\section*{Minimum precursor dose for a high-area batch: TiCl$_4$ on mesoporous silica gel}

A batch of silica gel has mass $m$ and specific surface area $S$. At saturation it has taken up $q$ molecules of TiCl$_4$ per unit area. The precursor enters at partial pressure $p$ in a gas stream of volumetric flow $Q$ and temperature $T$. With $k$ the Boltzmann constant, the number $N$ of molecules supplied and the pulse length $t$ obey
\begin{equation}
N\ \ge\ N_{\min}=qSm ,\qquad
t\ \ge\ t_{\min}=\frac{qSm\,kT}{p\,Q}.
\label{eq:result}
\end{equation}
The comments below take the terms of this statement one by one.

\paragraph{``Supplied'': where the molecules are counted.}
Draw a closed boundary around the reactor. It cuts the feed line at one plane, the inlet plane, and the exhaust at another. The premises are:
\begin{enumerate}
\item Titanium enters through the inlet plane alone, as TiCl$_4$, and during the pulse alone.
\item The precursor in the feed gas obeys the ideal gas law.
\item At the inlet plane the composition and temperature are uniform across the line and along it, so that no diffusive flux adds to the flow.
\item $p$, $Q$ and $T$ are all values at the inlet plane, constant during the pulse.
\end{enumerate}
Each TiCl$_4$ molecule carries one titanium atom, and chemical reactions conserve titanium. Counting titanium atoms therefore counts supplied molecules, whatever happens to the chlorine.

\paragraph{``Uptake density $q$'': molecules, not sites.}
Let the surface carry $\sigma$ reactive hydroxyl groups per unit area, and let saturation mean that all of them have reacted. A molecule that binds through $j$ groups reacts as
\begin{equation}
j\,(\equiv\!\mathrm{SiOH})+\mathrm{TiCl_4}\ \longrightarrow\
(\equiv\!\mathrm{SiO})_j\mathrm{TiCl}_{4-j}+j\,\mathrm{HCl}.
\label{eq:reaction}
\end{equation}
Let $\nu$ be the mean of $j$ over all bound molecules, and let no titanium be held in any other way. On an area $A$ there are $qA$ bound molecules, which have used $\nu qA$ groups. This number equals $\sigma A$, so
\begin{equation}
q=\frac{\sigma}{\nu}.
\label{eq:q}
\end{equation}
Putting $\sigma$ in place of $q$ overstates the dose by the factor $\nu$ whenever $\nu>1$.

\paragraph{``Specific surface area $S$'': one state of the powder.}
The area in the batch is $A=Sm$ if $S$ and $m$ refer to the same state of the powder. Suppose $S$ is stated per dry mass, while the weighed mass $m_{\mathrm w}$ contains a mass fraction $w$ of water. The mass to insert is then
\begin{equation}
m=(1-w)\,m_{\mathrm w}.
\end{equation}
Likewise, $q$ must be the uptake divided by the same area that $S$ describes. If some pores admit the probe gas that defines $S$ but not TiCl$_4$, their area counts in $S$ and their zero uptake lowers the average $q$. The product $qS$, the uptake per unit mass, is then still correct.

\paragraph{``At least'': where the inequality comes from.}
Follow the titanium atoms that have entered since the start of the pulse. At a later time each of them is in one of four places: on the silica, on other surfaces, in the gas inside the boundary, or beyond the exhaust plane. Hence
\begin{equation}
N=N_{\mathrm{silica}}+N_{\mathrm{walls}}+N_{\mathrm{gas}}+N_{\mathrm{out}} .
\label{eq:balance}
\end{equation}
All four terms are counts of atoms and cannot be negative. Dropping the last three gives $N\ge N_{\mathrm{silica}}$. For a batch that starts without bound precursor and ends saturated, $N_{\mathrm{silica}}=qA=qSm$, which is the first part of \eqref{eq:result}. No rate law, diffusion coefficient or pore shape has been used. For a final coverage $\theta$, defined as the fraction of the saturation uptake, the same argument gives $N\ge\theta\,qSm$.

\paragraph{``Partial pressure times flow'': from volume to molecules.}
By the ideal gas law the number density of precursor at the inlet plane is
\begin{equation}
n=\frac{p}{kT}.
\end{equation}
Let $u$ be the gas velocity normal to the plane, which may vary over the cross-section. Since $n$ is uniform there, it leaves the integral over the cross-section:
\begin{equation}
\dot N=\int n\,u\,\mathrm dA_{\mathrm c}
=n\int u\,\mathrm dA_{\mathrm c}=nQ=\frac{pQ}{kT}.
\label{eq:rate}
\end{equation}
Here $\mathrm dA_{\mathrm c}$ is an element of the cross-section. A pulse of length $t$ supplies
\begin{equation}
N(t)=\int_0^t\frac{pQ}{kT}\,\mathrm dt'=\frac{pQ}{kT}\,t .
\end{equation}
Inserting this in $N(t)\ge qSm$ and dividing by the positive rate $pQ/(kT)$ gives the second part of \eqref{eq:result}.

\paragraph{``$T$'': the temperature of the line.}
The temperature in \eqref{eq:result} came in through the number density at the inlet plane. It is therefore the gas temperature at that plane, not the temperature $T_{\mathrm b}$ of the silica bed. The bed temperature enters through the value of $q$ if the saturation uptake depends on it. Using $T_{\mathrm b}$ with a flow $Q$ stated for the line would multiply the time by the false factor $T_{\mathrm b}/T$.

\paragraph{``$Q$'': the whole stream, not the carrier.}
The flow in \eqref{eq:rate} is that of carrier and precursor together. Suppose instead that a controller meters the pure carrier before it passes the precursor source. It reports a flow $Q_{\mathrm s}$ referred to a standard pressure $P_{\mathrm s}$ and temperature $T_{\mathrm s}$, so the carrier supplies $F_{\mathrm c}=P_{\mathrm s}Q_{\mathrm s}/(kT_{\mathrm s})$ molecules per unit time. Let the gas at the inlet plane be an ideal mixture of carrier and precursor at total pressure $P$. In steady flow the mole fraction of precursor is
\begin{equation}
\frac{p}{P}=\frac{\dot N}{\dot N+F_{\mathrm c}}
\quad\Longrightarrow\quad
\dot N=F_{\mathrm c}\,\frac{p}{P-p}.
\end{equation}
The minimum time in terms of the metered flow is thus
\begin{equation}
t_{\min}=\frac{qSm}{\dot N}
=\frac{qSm\,kT_{\mathrm s}}{P_{\mathrm s}Q_{\mathrm s}}\,\frac{P-p}{p}.
\label{eq:carrier}
\end{equation}
The line temperature has dropped out, because the controller already counts molecules.

\paragraph{``The pulse'': one or several.}
Let the dose be divided into $M$ equal pulses of length $t_{\mathrm p}$, separated by purges without precursor and without the second reactant. Balance \eqref{eq:balance} holds from the start of the first pulse to the end of the last, since a purge can do no more than move atoms among the four terms. The supply is $M\dot N t_{\mathrm p}$, so
\begin{equation}
M\,t_{\mathrm p}\ge t_{\min},
\label{eq:train}
\end{equation}
and the least permitted $M$ is $t_{\min}/t_{\mathrm p}$ rounded up to a whole number.

\paragraph{``Minimum'': can the bound be approached?}
An inequality could be true and yet far too low for every batch. A solvable model shows that this one is not. Let the gas in the reactor be well mixed, with precursor mole fraction $y$, and let its volume be so small that its precursor content is set to zero. Walls take up nothing. Let each molecule react with one hydroxyl group, $\nu=1$. By \eqref{eq:reaction} one HCl molecule then replaces each TiCl$_4$ molecule consumed, and the total molecular flow $F=PQ/(kT)$ is the same at inlet and exhaust. With irreversible uptake at the rate $Ky(1-\theta)$, where $K$ is a constant, and with inlet mole fraction $y_0=p/P$, the balance reads
\begin{equation}
F(y_0-y)=Ky(1-\theta)=qSm\,\frac{\mathrm d\theta}{\mathrm dt}.
\end{equation}
Set $D=K/F$. The first equality gives
\begin{equation}
y=\frac{y_0}{1+D(1-\theta)} .
\end{equation}
Since $Fy_0=pQ/(kT)=qSm/t_{\min}$, the second equality becomes
\begin{equation}
\frac{\mathrm d\theta}{\mathrm dt}
=\frac{1}{t_{\min}}\,\frac{D(1-\theta)}{1+D(1-\theta)} .
\end{equation}
Separate the variables and integrate from $\theta=0$ at $t=0$:
\begin{equation}
t(\theta)=t_{\min}\int_0^\theta\left[1+\frac{1}{D(1-\theta')}\right]\mathrm d\theta'
=t_{\min}\left[\theta-\frac{\ln(1-\theta)}{D}\right].
\label{eq:mixed}
\end{equation}
The logarithm is negative for $0<\theta<1$, so $t(\theta)>\theta\,t_{\min}$, as the bound demands. For fixed $\theta<1$ and $D\to\infty$ the time tends to $\theta\,t_{\min}$. Hence no larger lower bound on the time to reach a given $\theta<1$ follows from the premises of the balance. At finite $D$ the time diverges as $\theta\to1$, so a target coverage below one must be named before this model yields a pulse length.

Integrating the well-mixed balance to \eqref{eq:mixed} gives the pulse length plotted here in units of $t_{\min}$ against the coverage reached, with $D$ held fixed along each curve. All curves lie above the lower bound $\theta$ and move down towards it as $D$ grows. For the smallest $D$ shown, the last part of the coverage costs by far the most extra time.

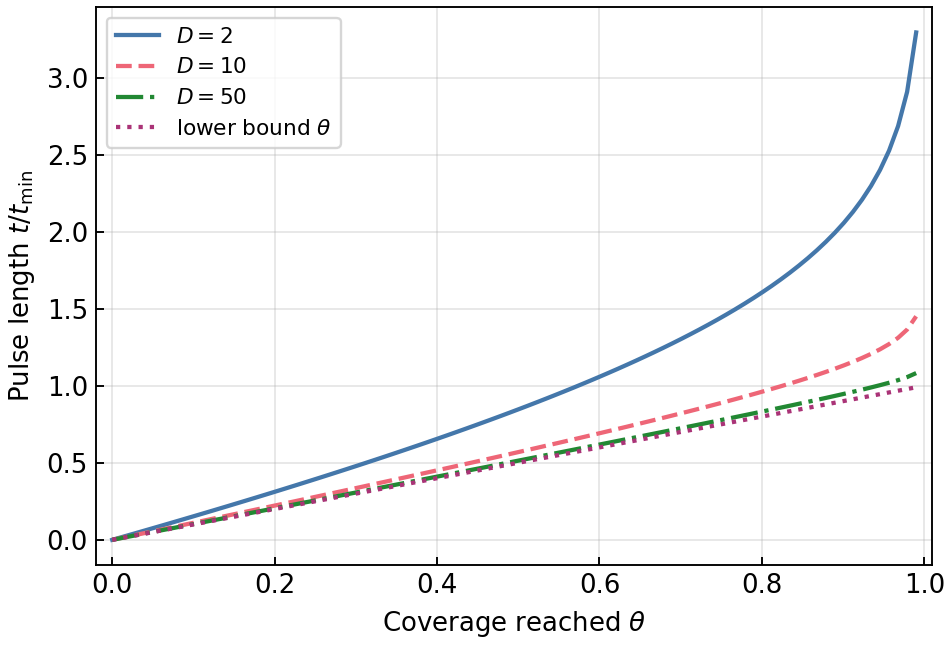

\paragraph{``High-area'': one filling of the pores is not a dose.}
Let the gel have pore volume $v$ per unit mass, filled with ideal gas at precursor partial pressure $p$ and bed temperature $T_{\mathrm b}$. The pores then hold $pvm/(kT_{\mathrm b})$ gaseous precursor molecules. The number of such fillings that equals the surface uptake is
\begin{equation}
n_{\mathrm f}=\frac{qSm}{pvm/(kT_{\mathrm b})}
=\frac{qS\,kT_{\mathrm b}}{p\,v},
\label{eq:fills}
\end{equation}
independent of the batch mass. If the pores still hold this gas when the pulse ends, $N_{\mathrm{gas}}$ in \eqref{eq:balance} is at least $qSm/n_{\mathrm f}$, and the minimum supply rises by the factor $1+1/n_{\mathrm f}$.

\paragraph{Numerical illustration.}
Take 5 g of a model silica gel with assumed specific surface area 300 m$^2$\,g$^{-1}$, assumed reactive hydroxyl density 2 nm$^{-2}$ and an assumed $\nu$ of 1. By \eqref{eq:q}, $q$ is 2 nm$^{-2}$. The area is 1500 m$^2$, and the minimum supply is

\begin{center}
$N_{\min}=qSm$: 3.00 × 10²¹ molecules.
\end{center}

With a molecular mass of 189.67 amu this is 0.945 g of TiCl$_4$.

At the inlet plane let $p$ be 200 Pa, $Q$ be 100 cm$^3$\,s$^{-1}$ and $T$ be 350 K. The stream carries 1.30 mg of TiCl$_4$ per second, and \eqref{eq:result} gives

\begin{center}
$t_{\min}=qSm\,kT/(pQ)$: 725 s.
\end{center}

At a total pressure of 1000 Pa, the same stream corresponds to a metered carrier flow of 0.616 cm$^3$\,s$^{-1}$ referred to 101325 Pa and 273.15 K, and \eqref{eq:carrier} returns the same time. Divided into pulses of 60 s, the dose needs at least 13 pulses by \eqref{eq:train}.

With an assumed pore volume of 1 cm$^3$\,g$^{-1}$ and a bed at 450 K, \eqref{eq:fills} gives 1.86 × 10⁴ pore fillings. For the well-mixed model with an assumed $D$ of 50, reaching a coverage of 0.99 takes 784 s by \eqref{eq:mixed}, against the lower bound $\theta\,t_{\min}$ of 718 s. These figures belong to the model gel defined by the assumed parameters.